# Field charging of alumina powder in an exhaust duct

**Lecturer:** Here is the problem. An exhaust stream carries five-micrometre alumina agglomerates through a charging zone, where positive ions drift in a uniform electric field. Treat each agglomerate as a solid dielectric sphere.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Sphere diameter | $d$ | 5 × 10⁻⁶ m | given |
| Field far from the sphere | $E$ | 3 × 10⁵ V/m | given |
| Ion density far from the sphere | $N_i$ | 10¹⁴ m⁻³ | given |
| Length of the charging zone | $L$ | 0.15 m | given |
| Gas speed along the zone | $v$ | 1.5 m/s | given |
| Relative permittivity of the sphere | $k$ | 9 | assumed |
| Ion mobility | $b$ | 1.5 × 10⁻⁴ m²/(V s) | assumed |

Find:

1. the saturation charge $q_s$ of one sphere;
2. the charging time constant $T$, and the charge $q$ at the end of the zone;
3. the zone length that would bring the charge to a fraction $f$ = 0.95 of saturation.

**Student:** Before I calculate anything, what am I allowed to assume?

**Lecturer:** These are the premises:

- The spheres are far apart, enter uncharged and move with the gas.
- The gas has permittivity $\varepsilon_0$, and the sphere has a constant $k>1$.
- Each ion carries charge $+e$ and drifts relative to the gas with velocity $b\mathbf E_{\text{loc}}$, where $\mathbf E_{\text{loc}}$ is the local field. Diffusion, the field of the ion cloud and the image force on a single ion are left out.
- The ion density is $N_i$ all round the sphere when charging starts, and it is held at $N_i$ far away.
- Every ion that reaches the surface is captured. The captured charge stays on the sphere, is spread evenly over its surface and is treated as continuous.

The numerical answers belong to this model sphere, because $k$ and $b$ are assumed.

## The field at the surface

**Student:** Then I'd take the inward field at the surface to be $E$ and multiply by the area facing the ions.

**Lecturer:** The sphere polarises, so the surface field differs from $E$. Let $a=d/2$ be the radius, $r$ the distance from the centre, and $\theta$ the angle from the direction of $\mathbf E$. Positive ions arrive from the side around $\theta=\pi$. Try these potentials outside and inside:

$$\Phi_{\text{out}}=-Er\cos\theta+\beta E\frac{a^3}{r^2}\cos\theta+\frac{q}{4\pi\varepsilon_0 r},$$

$$\Phi_{\text{in}}=-(1-\beta)Er\cos\theta+\frac{q}{4\pi\varepsilon_0 a}.$$

Both satisfy Laplace's equation, and they agree at $r=a$. One condition remains: the normal displacement must jump by the surface charge density $q/(4\pi a^2)$.

**Student:** The terms with $q$ already give that jump. So the terms with $\cos\theta$ must match by themselves:

$$1+2\beta=k(1-\beta),\qquad \beta=\frac{k-1}{k+2}.$$

**Lecturer:** Yes. Now differentiate the outer potential to get the radial field, and set $r=a$.

**Student:** I get

$$E_r(a,\theta)=pE\cos\theta+\frac{q}{4\pi\varepsilon_0a^2},\qquad p=1+2\beta=\frac{3k}{k+2}.$$

For our sphere $p$ = 2.45. The field at the pole facing the ions is therefore stronger than $E$ while the sphere is uncharged.

**Lecturer:** Define the charge at which the two terms cancel at that pole:

$$q_s=4\pi\varepsilon_0a^2\,pE=12\pi\varepsilon_0a^2E\,\frac{k}{k+2}.$$

With $x=q/q_s$, the surface field becomes

$$E_r(a,\theta)=pE(\cos\theta+x).$$

Ions can enter where this is negative, which means $\cos\theta<-x$. At $x=0$ that is a hemisphere. As $x$ grows, it becomes a shrinking cap around $\theta=\pi$, and at $x=1$ it is gone.

**Student:** So "saturation" means that no part of the surface has an inward field. It doesn't mean that the material has run out of room for charge.

**Lecturer:** That is what it means in this model.

## The ion density at the surface

**Student:** I object to the next step before you take it. You are going to multiply the surface field by $eN_ib$. But $N_i$ is the density far away. The sphere bends the field lines and swallows ions, so why should the density at its surface be the same?

**Lecturer:** Use conservation of ions. With density $n$ and drift velocity $b\mathbf E_{\text{loc}}$,

$$\frac{\partial n}{\partial t}+\nabla\cdot(nb\mathbf E_{\text{loc}})=0.$$

The field of the ion cloud is left out, so $\nabla\cdot\mathbf E_{\text{loc}}=0$ in the gas. With constant $b$ this leaves

$$\frac{\partial n}{\partial t}+b\mathbf E_{\text{loc}}\cdot\nabla n=0.$$

The density seen by a moving ion stays constant along its path.

**Student:** That helps if the path began where the density was $N_i$. What if it began on the other side of the sphere and curled round?

**Lecturer:** Follow an arriving ion backwards in time. The angular field is

$$E_\theta=-E\sin\theta\left(1-\beta\frac{a^3}{r^3}\right).$$

Since $0<\beta<1$, this is negative off the axis. Forwards in time $\theta$ falls, so backwards in time it rises towards $\pi$. An ion that lands with $\cos\theta<-x$ therefore had an equal or more negative $\cos\theta$ earlier. The charge fraction $x$ was no larger earlier, so the ion satisfied $\cos\theta<-x$ all along.

**Student:** That settles the angle. It could still have been closer to the sphere earlier.

**Lecturer:** Check the radial field in that region. Put $s=a/r$, with $0<s\le1$. For $\cos\theta<-x$,

$$\frac{E_r}{E}=(1+2\beta s^3)\cos\theta+(1+2\beta)xs^2$$

$$<-x\left[1+2\beta s^3-(1+2\beta)s^2\right]=-x(1-s)(1+s-2\beta s^2).$$

Because $\beta<1$, the last bracket is larger than $1+s-2s^2=(1-s)(1+2s)$, which is not negative. Hence $E_r<0$ throughout the region.

**Student:** So forwards in time the ion moves inwards, and backwards in time it moves outwards. It cannot have left the sphere earlier. Its path leads back to the initial ion cloud or to the distant supply, and both have density $N_i$.

**Lecturer:** That answers your objection: the density on the receiving cap is $N_i$.

## The charging current

**Student:** Then the current is $eN_ib$ times the inward field, integrated over the cap. With $u=\cos\theta$, a ring has area $2\pi a^2\,du$, so

$$\frac{dq}{dt}=eN_ib\,2\pi a^2pE\int_{-1}^{-x}\left[-(u+x)\right]du.$$

The integral is $(1-x)^2/2$, and therefore

$$\frac{dq}{dt}=\pi a^2\,pE\,eN_ib\,(1-x)^2.$$

Why is there a square? I expected the current to fall in proportion to the missing charge.

**Lecturer:** Two factors fall together. The cap has area $2\pi a^2(1-x)$, and the mean inward field on it is $pE(1-x)/2$. Their product contains $(1-x)^2$.

Now divide the current by $q_s=4\pi\varepsilon_0a^2pE$:

$$\frac{dx}{dt}=\frac{(1-x)^2}{T},\qquad T=\frac{4\varepsilon_0}{eN_ib}.$$

**Student:** The radius has disappeared from $T$. Surely a bigger sphere needs longer, because it has to collect more charge?

**Lecturer:** It has to collect more, and it also collects faster. At a given $x$, the current and the saturation charge both scale as $a^2$. They also share the factor $pE$, so $T$ does not depend on the radius, the sphere's relative permittivity $k$ or the field $E$.

**Student:** Then I separate the variables, with $x=0$ at $t=0$:

$$\int_0^x\frac{dy}{(1-y)^2}=\frac{t}{T},\qquad \frac{1}{1-x}-1=\frac{t}{T}.$$

Solving for $x$ gives

$$q(t)=q_s\,\frac{t}{t+T}.$$

**Lecturer:** This is Pauthenier's field-charging law under the premises we listed. You can put in the numbers.

## Part 1: saturation charge

**Student:** I put the five micrometres in for $a$, and square it.

**Lecturer:** The table gives a diameter. Using it as the radius would make $q_s$ four times too large.

**Student:** All right. The radius is $a$ = (5 × 10⁻⁶ m)/2 = 2.50 × 10⁻⁶ m, and the permittivity factor is $k/(k+2)$ = 0.818. So:

$q_s$ = 12π × (8.854 × 10⁻¹² C/(V m)) × (2.50 × 10⁻⁶ m)² × (3 × 10⁵ V/m) × 0.818

$q_s$ = **5.12 × 10⁻¹⁶ C**

The volts cancel, and so do the metres: one factor m⁻¹ comes from $\varepsilon_0$, m² from the radius and another m⁻¹ from the field. Coulombs remain.

**Lecturer:** Express it in elementary charges as well.

**Student:** Dividing by $e$ = 1.602 × 10⁻¹⁹ C gives $q_s/e$ = 3200.

**Lecturer:** Now check it against the meaning of saturation. The field of the charge alone at the surface should equal the polarised field at the pole.

**Student:** The charge alone gives $q_s/(4\pi\varepsilon_0a^2)$ = 7.36 × 10⁵ V/m. The pole field is $pE$ = 2.45 × (3 × 10⁵ V/m) = 7.36 × 10⁵ V/m. They cancel.

But I still don't trust the assumed permittivity. What if $k$ is far larger?

**Lecturer:** The factor $k/(k+2)$ rises towards 1 as $k$ grows without bound. With the other data fixed, $q_s$ then approaches $12\pi\varepsilon_0a^2E$ = 6.26 × 10⁻¹⁶ C. Raising $k$ from its assumed value can therefore multiply your result by no more than $(k+2)/k$ = 1.22.

## Part 2: time constant and charge at the exit

**Student:** For the time constant:

$T$ = 4 × (8.854 × 10⁻¹² C/(V m)) / [(1.602 × 10⁻¹⁹ C) × (10¹⁴ m⁻³) × (1.5 × 10⁻⁴ m²/(V s))]

$T$ = **0.0147 s**

The denominator has the unit C/(V m s), so the quotient is in seconds.

**Lecturer:** And the time available?

**Student:** The sphere moves with the gas, so its stay is

$t=L/v$ = (0.15 m)/(1.5 m/s) = 0.100 s.

The charge fraction at the exit is

$x=t/(t+T)$ = (0.100 s)/(0.100 s + 0.0147 s) = 0.872.

Hence

$q=xq_s$ = 0.872 × (5.12 × 10⁻¹⁶ C) = **4.46 × 10⁻¹⁶ C**,

which corresponds to 2790 elementary charges.

**Lecturer:** How much of the surface can still receive ions at that moment?

**Student:** The cap ends where $\cos\theta=-x$. Its half-angle, measured from the pole facing the ions, is $\arccos x$ = 29.4 degrees. Its share of the sphere's area is $(1-x)/2$ = 0.0642.

**Lecturer:** And the current it still collects?

**Student:** I differentiate the charging law:

$$\frac{dq}{dt}=\frac{q_sT}{(t+T)^2}.$$

At the exit this is

(5.12 × 10⁻¹⁶ C) × (0.0147 s) / (0.100 s + 0.0147 s)² = 5.73 × 10⁻¹⁶ C/s.

At the entrance it was $q_s/T$ = 3.47 × 10⁻¹⁴ C/s. The ratio of the two is $(1-x)^2$ = 0.0165, as the current formula requires.

## Part 3: length for the target charge

**Student:** The exit fraction is below the target of 0.95, so the zone must be longer. I would use three time constants, as for a capacitor charging through a resistor.

**Lecturer:** That capacitor obeys $dx/dt=(1-x)/T$, which gives $x=1-e^{-t/T}$. Our equation has $(1-x)^2$. Compare the two laws at $t=3T$.

**Student:** The exponential gives $1-e^{-3}$ = 0.950. Our law gives $3/(3+1)=3/4$. So the capacitor rule makes the zone too short.

I invert our law instead. From $f=t_f/(t_f+T)$,

$$t_f=T\,\frac{f}{1-f}.$$

With numbers:

$t_f$ = (0.0147 s) × 0.95/(1 − 0.95) = 0.280 s

$L_f=vt_f$ = (1.5 m/s) × (0.280 s) = **0.420 m**

**Lecturer:** What length would the exponential law have given?

**Student:** It needs the time $T\ln[1/(1-f)]$, so the length would be

(1.5 m/s) × (0.0147 s) × ln[1/(1 − 0.95)] = 0.0662 m.

That is even shorter than the present zone. I would have concluded that the zone already meets the target, although our law says it doesn't.

Our law and the exponential law can be compared by plotting the charge fraction at the exit against the zone length, with $v$ = 1.5 m/s and $T$ = 0.0147 s held fixed. The exponential curve crosses the target before the end of the present zone, while ours climbs more slowly and reaches it only at $L_f$ = 0.420 m.

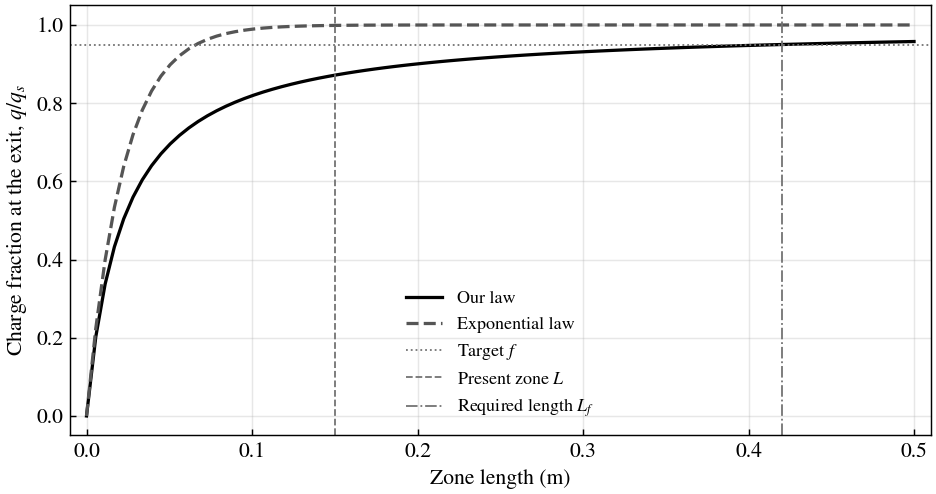

**Lecturer:** Suppose you can't lengthen the duct. Which quantity would you change to reach the same fraction?

**Student:** A stronger field?

**Lecturer:** Look at what $T$ contains.

**Student:** It has no $E$. A stronger field raises $q_s$ and the charge $q$ in the same proportion, but leaves the fraction alone. At fixed gas speed I need a smaller $T$, so at fixed mobility I need more ions. The stay $t=L/v$ must equal $Tf/(1-f)$, which gives

$$N_i=\frac{4\varepsilon_0}{eb}\,\frac{v}{L}\,\frac{f}{1-f}.$$

For the present zone this is 2.80 × 10¹⁴ m⁻³, or 2.80 times the given density.

**Lecturer:** The same factor relates the required length to the present one, because the fraction depends on the product $N_iL$ when $b$ and $v$ are fixed.

## Results

| Quantity | Result for the model sphere |
|---|---|
| Saturation charge $q_s$ | 5.12 × 10⁻¹⁶ C |
| Time constant $T$ | 0.0147 s |
| Charge at the exit $q$ | 4.46 × 10⁻¹⁶ C |
| Fraction of saturation at the exit | 0.872 |
| Zone length for the target fraction $L_f$ | 0.420 m |